# Choosing a charge width for a model electrode

**Problem.** In a simulated capacitor, each electrode atom carries a Gaussian charge cloud, $\propto e^{-\eta^2 r^2}$. The empty cell behaves like two ideal plates, which need not lie at the atoms. For a model metal of square layers, which of three widths puts the plates closest to the inner atomic planes?

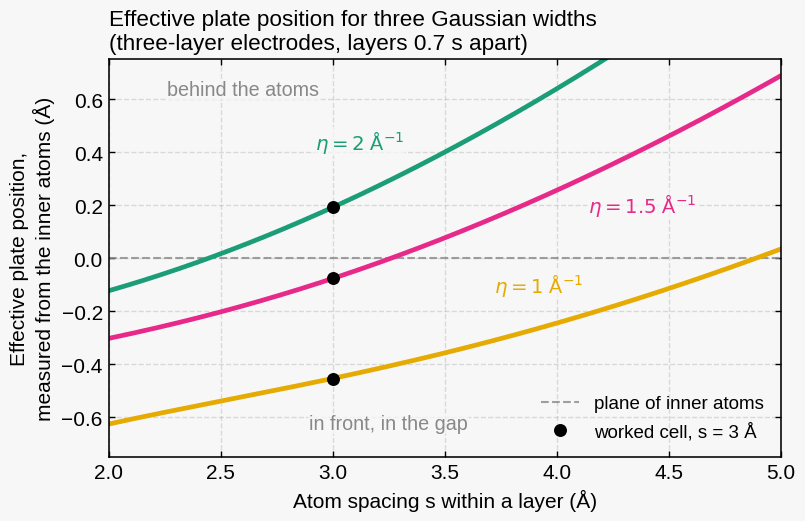

**Solution.** At each spacing $s$, take the curve nearest the dashed line. The choice changes where two curves lie equally far from it, one above and one below:

- $s$ below about 2.8 Å: $\eta = 2$ Å⁻¹
- between about 2.8 and 4.0 Å: $\eta = 1.5$ Å⁻¹
- above about 4.0 Å: $\eta = 1$ Å⁻¹

**Cost at a changeover.** At $s = 4.0$ Å the two candidates miss by about 0.25 Å per electrode. A 10 Å gap then acts like 10.5 Å or 9.5 Å, making the capacitance about 5% too low or too high.

**Other widths.** Read where each curve crosses the dashed line and multiply that $s$ by its $\eta$. All three products agree, at about 4.9. Layer separation scales with $s$, so only $\eta s$ can fix the crossing. For $s = 3$ Å, choose $\eta \approx 4.9/3 \approx 1.6$ Å⁻¹.

At a real bare metal surface, the electrons put the plane in front of the atoms; imitating that requires a smaller $\eta$.